Dear Katrin,

Two wave vectors that differ by a reciprocal lattice vector label the same set of electron states in a crystal. Three things follow for a band that you carry across a zone face: its energies repeat, its plane-wave coefficients change place, and the band can be written as a Fourier series over the lattice. I derive them in this order and then put numbers on a model of aluminium at the X face.

\paragraph{Premises and conventions.}
One electron of mass $m$, with spin left out, moves in an infinite crystal. Its potential $V(\mathbf r)$ is real and bounded, and $V(\mathbf r+\mathbf R)=V(\mathbf r)$ for every vector $\mathbf R$ of a Bravais lattice. The Hamiltonian is
\begin{equation}
H=\frac{\mathbf p^2}{2m}+V(\mathbf r),\qquad \mathbf p=-i\hbar\nabla .
\end{equation}
The reciprocal lattice vectors $\mathbf G$ are those with $e^{i\mathbf G\cdot\mathbf R}=1$ for all $\mathbf R$. I call a function cell-periodic if it is unchanged by every shift $\mathbf R$. For such functions the inner product is an average over a primitive cell of volume $\Omega$,
\begin{equation}
\langle f|g\rangle=\frac1\Omega\int_\Omega f^*(\mathbf r)\,g(\mathbf r)\,d^3r .
\end{equation}

Bloch's theorem lets us choose the eigenstates in the form
\begin{equation}
\psi_{n\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r),\qquad \langle u_{n\mathbf k}|u_{n\mathbf k}\rangle=1,
\label{bloch}
\end{equation}
with $u_{n\mathbf k}$ cell-periodic. To obtain an equation for $u_{n\mathbf k}$, let the momentum act on a product:
\begin{equation}
\mathbf p\,(e^{i\mathbf k\cdot\mathbf r}f)=e^{i\mathbf k\cdot\mathbf r}(\mathbf p+\hbar\mathbf k)f .
\end{equation}
Applying this twice, and noting that $V$ commutes with the exponential, gives
\begin{equation}
H(\mathbf k)\equiv e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}
=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m}+V(\mathbf r).
\label{hk}
\end{equation}
Thus $H\psi_{n\mathbf k}=E_n(\mathbf k)\psi_{n\mathbf k}$ is the same statement as $H(\mathbf k)u_{n\mathbf k}=E_n(\mathbf k)u_{n\mathbf k}$.

The operator $H(\mathbf k)$ acts on cell-periodic functions. Because the cell is finite and $V$ is bounded, it has a compact resolvent. Its eigenvalues are therefore discrete, and its eigenfunctions can be chosen as a complete orthonormal set. The eigenvalues are also real and bounded below, so I number them upwards at each $\mathbf k$,
\begin{equation}
E_1(\mathbf k)\le E_2(\mathbf k)\le E_3(\mathbf k)\le\dots,
\label{order}
\end{equation}
and repeat a degenerate value as often as its multiplicity. This ordering defines the band index $n$.

\paragraph{The energies repeat.}
Put $\mathbf k+\mathbf G$ into the definition (\ref{hk}) and split the exponentials:
\begin{equation}
H(\mathbf k+\mathbf G)=e^{-i\mathbf G\cdot\mathbf r}\,e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}\,e^{i\mathbf G\cdot\mathbf r}
=e^{-i\mathbf G\cdot\mathbf r}H(\mathbf k)\,e^{i\mathbf G\cdot\mathbf r}.
\label{shift}
\end{equation}
The algebra would go through for any vector $\mathbf q$ in place of $\mathbf G$. What distinguishes $\mathbf G$ is the space of functions. Since $e^{i\mathbf G\cdot\mathbf R}=1$, multiplication by $e^{-i\mathbf G\cdot\mathbf r}$ turns a cell-periodic function into another cell-periodic function. It preserves inner products and is undone by $e^{i\mathbf G\cdot\mathbf r}$, so it is unitary on that space. If $\mathbf q$ is not a reciprocal lattice vector, some $\mathbf R$ has $e^{i\mathbf q\cdot\mathbf R}\ne1$, and the product is no longer cell-periodic.

Now let $H(\mathbf k)u=Eu$. By (\ref{shift}),
\begin{equation}
H(\mathbf k+\mathbf G)\,e^{-i\mathbf G\cdot\mathbf r}u
=e^{-i\mathbf G\cdot\mathbf r}H(\mathbf k)u
=E\,e^{-i\mathbf G\cdot\mathbf r}u .
\end{equation}
Each eigenfunction at $\mathbf k$ gives one at $\mathbf k+\mathbf G$ with the same energy. The inverse map leads back, so multiplicities agree as well. The two ordered lists (\ref{order}) are then identical, entry by entry:
\begin{equation}
E_n(\mathbf k+\mathbf G)=E_n(\mathbf k)\quad\text{for every } n .
\label{eper}
\end{equation}
The ordering matters here. For $V=0$ the single parabola $\hbar^2k^2/2m$ does not repeat; the sorted set of all parabolas $\hbar^2(\mathbf k+\mathbf G)^2/2m$ does.

A companion relation follows from the reality of $V$. Complex conjugation turns $\mathbf p$ into $-\mathbf p$, so it turns $H(\mathbf k)u=Eu$ into $H(-\mathbf k)u^*=Eu^*$. Since $u^*$ is again cell-periodic,
\begin{equation}
E_n(-\mathbf k)=E_n(\mathbf k).
\label{even}
\end{equation}

\paragraph{The periodic gauge.}
Equation (\ref{eper}) concerns energies. The wave functions need a choice, because an eigenfunction multiplied by a phase factor is still an eigenfunction. If level $n$ is nondegenerate at $\mathbf k$, the argument above shows that $\psi_{n,\mathbf k+\mathbf G}$ and $\psi_{n\mathbf k}$ are the same state up to a phase factor. In a degenerate level, the two sets of states differ by a unitary matrix.

We can remove this freedom between equivalent points. Take one primitive cell of reciprocal space, with its boundary assigned so that every wave vector is reached from exactly one point of the cell by adding some $\mathbf G$. Choose orthonormal eigenfunctions at each $\mathbf k$ in this cell, and define the functions elsewhere by copying:
\begin{equation}
\psi_{n,\mathbf k+\mathbf G}(\mathbf r)=\psi_{n\mathbf k}(\mathbf r).
\label{gauge}
\end{equation}
The copy is a legitimate Bloch state at $\mathbf k+\mathbf G$, because a shift by $\mathbf R$ multiplies it by $e^{i\mathbf k\cdot\mathbf R}=e^{i(\mathbf k+\mathbf G)\cdot\mathbf R}$. If (\ref{gauge}) holds from the chosen cell to all its copies, it also holds between any two copies. This is the periodic gauge. You may still multiply $\psi_{n\mathbf k}$ by $e^{i\varphi(\mathbf k)}$, provided that $\varphi(\mathbf k+\mathbf G)-\varphi(\mathbf k)$ is an integer multiple of $2\pi$. The construction makes no claim that the phases vary smoothly with $\mathbf k$.

The cell-periodic part obeys a different rule. Solving (\ref{bloch}) for $u$ at $\mathbf k+\mathbf G$ and inserting (\ref{gauge}) gives
\begin{equation}
u_{n,\mathbf k+\mathbf G}=e^{-i(\mathbf k+\mathbf G)\cdot\mathbf r}\psi_{n\mathbf k}
=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}.
\label{ug}
\end{equation}
So $\psi$ repeats in $\mathbf k$, while $u$ acquires a position-dependent factor.

\paragraph{What happens to the plane-wave coefficients.}
Expand the cell-periodic part as
\begin{equation}
u_{n\mathbf k}(\mathbf r)=\sum_{\mathbf G'}c_{\mathbf G'}(\mathbf k)\,e^{i\mathbf G'\cdot\mathbf r},
\qquad \sum_{\mathbf G'}|c_{\mathbf G'}(\mathbf k)|^2=1,
\end{equation}
where I suppress the band index on $c$. Insert this into the right side of (\ref{ug}) and rename the summation index $\mathbf G''=\mathbf G'+\mathbf G$:
\begin{equation}
e^{-i\mathbf G\cdot\mathbf r}\sum_{\mathbf G''}c_{\mathbf G''}(\mathbf k)e^{i\mathbf G''\cdot\mathbf r}
=\sum_{\mathbf G'}c_{\mathbf G'+\mathbf G}(\mathbf k)e^{i\mathbf G'\cdot\mathbf r}.
\end{equation}
The left side of (\ref{ug}) has coefficients $c_{\mathbf G'}(\mathbf k+\mathbf G)$. Plane waves with different $\mathbf G'$ are orthogonal over the cell, so the coefficients agree one by one:
\begin{equation}
c_{\mathbf G'}(\mathbf k+\mathbf G)=c_{\mathbf G'+\mathbf G}(\mathbf k).
\label{cg}
\end{equation}
Both sides belong to the plane wave with total wave vector $\mathbf k+\mathbf G+\mathbf G'$. In the periodic gauge, the amplitude of a band state on a plane wave therefore depends on the total wave vector alone, and not on how you split it into $\mathbf k$ and $\mathbf G'$.

The matrix form shows what this means for a finite set of plane waves. With $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, the matrix elements of $H(\mathbf k)$ are
\begin{equation}
H_{\mathbf G'\mathbf G''}(\mathbf k)=\frac{\hbar^2(\mathbf k+\mathbf G')^2}{2m}\,\delta_{\mathbf G'\mathbf G''}+V_{\mathbf G'-\mathbf G''},
\label{mat}
\end{equation}
and substitution gives $H_{\mathbf G'\mathbf G''}(\mathbf k+\mathbf G)=H_{\mathbf G'+\mathbf G,\,\mathbf G''+\mathbf G}(\mathbf k)$. Suppose you keep a finite set $S$ of indices at $\mathbf k$. At $\mathbf k+\mathbf G$ the same plane waves carry the indices $\mathbf G'-\mathbf G$ with $\mathbf G'$ in $S$. With this relabelled set the two finite matrices coincide, and so do their eigenvalues. If you keep the labels $S$ instead, you change the plane waves, and the argument for equal energies is lost.

\paragraph{The band as a lattice sum.}
A Fourier series needs a function that is periodic and sufficiently regular. Periodicity is (\ref{eper}); continuity can be shown as follows. Choose a constant $V_{\min}$ with $V(\mathbf r)\ge V_{\min}$, and let $f$ be a normalized, twice differentiable cell-periodic function. Write $t$ for its mean kinetic energy at $\mathbf k$, $w\ge0$ for its mean of $V-V_{\min}$, and $s=\hbar|\mathbf q|/\sqrt{2m}$. The triangle inequality for the norm of $(\mathbf p+\hbar\mathbf k+\hbar\mathbf q)f$ gives
\begin{equation}
\langle f|H(\mathbf k+\mathbf q)|f\rangle-V_{\min}\le(\sqrt t+s)^2+w\le(\sqrt{t+w}+s)^2 ,
\end{equation}
where $t+w=\langle f|H(\mathbf k)|f\rangle-V_{\min}$. The right side increases with $t+w$, so the min--max principle carries the inequality over to the $n$th eigenvalue. Exchanging the roles of $\mathbf k$ and $\mathbf k+\mathbf q$ supplies the opposite bound, and together
\begin{equation}
\left|\sqrt{E_n(\mathbf k+\mathbf q)-V_{\min}}-\sqrt{E_n(\mathbf k)-V_{\min}}\right|\le\frac{\hbar|\mathbf q|}{\sqrt{2m}} .
\label{lip}
\end{equation}
Each sorted band is therefore continuous, also where two bands touch.

The functions $e^{i\mathbf k\cdot\mathbf R}$ have the required period in $\mathbf k$. To see that they are orthogonal, write $\mathbf k=\sum_i\kappa_i\mathbf b_i$ and $\mathbf R=\sum_i l_i\mathbf a_i$, with primitive vectors obeying $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ and integers $l_i$. The average of $e^{i\mathbf k\cdot\mathbf R}$ over a reciprocal cell is then
\begin{equation}
\prod_{i=1}^{3}\int_0^1e^{2\pi i\kappa_il_i}\,d\kappa_i=\delta_{\mathbf R,\mathbf 0}.
\end{equation}
These are the functions of a three-dimensional Fourier series, which is complete for square-integrable periodic functions. Hence
\begin{equation}
E_n(\mathbf k)=\sum_{\mathbf R}E_n(\mathbf R)\,e^{i\mathbf k\cdot\mathbf R},\qquad
E_n(\mathbf R)=\frac{1}{\Omega_{\rm B}}\int_{\rm B}E_n(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf R}\,d^3k ,
\label{four}
\end{equation}
where B is a primitive reciprocal cell of volume $\Omega_{\rm B}$, and the argument $\mathbf R$ marks the coefficient. The series converges in the mean-square sense. If $\sum_{\mathbf R}|E_n(\mathbf R)|$ is finite, it converges uniformly to a continuous function with the same coefficients, and the equality holds at every $\mathbf k$. By (\ref{even}) the coefficients are real and satisfy $E_n(-\mathbf R)=E_n(\mathbf R)$.

A case you can do by hand is a one-dimensional lattice of period $d$ with $V=0$. The lowest band is $\hbar^2k^2/2m$ for $|k|\le\pi/d$, repeated with period $2\pi/d$. For $R=ld$ with $l\ne0$, integration by parts gives
\begin{equation}
E_1(R)=\frac{d}{2\pi}\int_{-\pi/d}^{\pi/d}\frac{\hbar^2k^2}{2m}\cos(kld)\,dk=\frac{(-1)^l\hbar^2}{m\,l^2d^2},
\label{free}
\end{equation}
and $E_1(0)=\pi^2\hbar^2/(6md^2)$. The sum of absolute values is finite, so the series gives this band at every $k$, including the kinks at $k=\pm\pi/d$.

\paragraph{Across the X face.}
Now take a model of fcc aluminium with an assumed cube edge $a=4.0$~\AA. The vector $\mathbf G=(4\pi/a)\hat{\mathbf x}$ belongs to the reciprocal lattice, because the $x$ component of every fcc lattice vector is an integer multiple of $a/2$. The X point lies at $\mathbf G/2$. I assume a real Fourier coefficient $V_{\mathbf G}=V_{-\mathbf G}=U=0.8$~eV, set $V_{\mathbf 0}=0$ as the zero of energy, and keep two plane waves. All numbers below belong to this model.

Choose a point just outside the face, $\mathbf k=(1+\delta)\mathbf G/2$ with $\delta=0.05$. Its partner $\mathbf k-\mathbf G=-(1-\delta)\mathbf G/2$ lies inside the opposite face. Their $x$ components are $1.65$ and $-1.49$~\AA$^{-1}$. With $T=\hbar^2(\mathbf G/2)^2/2m=9.40$~eV and the index order $(\mathbf 0,-\mathbf G)$, equation (\ref{mat}) becomes
\begin{equation}
H(\mathbf k)=\begin{pmatrix}T(1+\delta)^2&U\\U&T(1-\delta)^2\end{pmatrix}.
\end{equation}
The mean of the diagonal elements is $T(1+\delta^2)$ and half their difference is $D=2T\delta$. With $W=\sqrt{D^2+U^2}$, the lower eigenvalue and its normalized eigenvector are
\begin{equation}
E_1=T(1+\delta^2)-W,\quad
c_{\mathbf 0}=-\sqrt{\frac{1-D/W}{2}},\quad
c_{-\mathbf G}=\sqrt{\frac{1+D/W}{2}} .
\end{equation}
The numbers are $E_1=8.19$~eV, $c_{\mathbf 0}(\mathbf k)=-0.345$ and $c_{-\mathbf G}(\mathbf k)=0.939$.

At $\mathbf k-\mathbf G$ the same two plane waves carry the indices $\mathbf G$ and $\mathbf 0$. The energy is again 8.19~eV, and (\ref{cg}) with $-\mathbf G$ in place of $\mathbf G$ gives
\begin{equation}
c_{\mathbf 0}(\mathbf k-\mathbf G)=c_{-\mathbf G}(\mathbf k)=0.939,\qquad
c_{\mathbf G}(\mathbf k-\mathbf G)=c_{\mathbf 0}(\mathbf k)=-0.345.
\end{equation}
If you had made $c_{\mathbf 0}$ positive at both points, you would have reversed the sign of the state at $\mathbf k$ but not at $\mathbf k-\mathbf G$, and so left the periodic gauge.

The cell-periodic parts are far from equal: their overlap is
\begin{equation}
\langle u_{1\mathbf k}|u_{1,\mathbf k-\mathbf G}\rangle=c_{\mathbf 0}(\mathbf k)\,c_{-\mathbf G}(\mathbf k)=-\frac{U}{2W}=-0.324,
\end{equation}
whereas identical normalized functions would give 1.

Finally, suppose you keep the labels $(\mathbf 0,-\mathbf G)$ at $\mathbf k-\mathbf G$. The plane waves are then $\mathbf k-\mathbf G$ and $\mathbf k-2\mathbf G$, with kinetic energies $T(1-\delta)^2$ and $T(3-\delta)^2$, and the lower eigenvalue is
\begin{equation}
T(5-4\delta+\delta^2)-\sqrt{T^2(4-2\delta)^2+U^2}=8.48\ \text{eV}.
\end{equation}
This lies 0.29~eV above the value at $\mathbf k$. Moving the labels together with the wave vector removes this mismatch.

Moved labels are compared with kept labels in the plot of the lower eigenvalue at $\mathbf k-\mathbf G$ against $\delta$, with $a=4.0$~\AA{} and $U=0.8$~eV held fixed. With moved labels the energy equals that at $\mathbf k$ and has its maximum at the face, $\delta=0$. With kept labels it continues to rise towards negative $\delta$, where $\mathbf k-\mathbf G$ lies outside the opposite face, and the two curves move far apart.

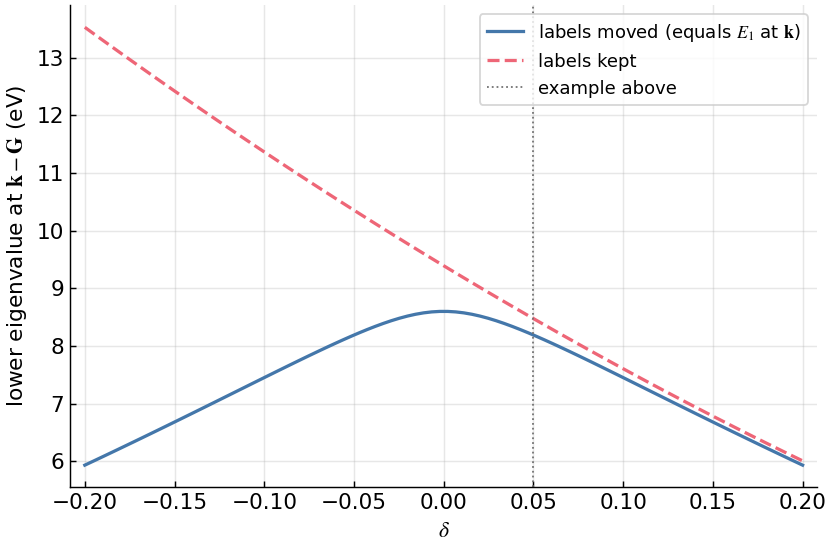

Yours,

Henrik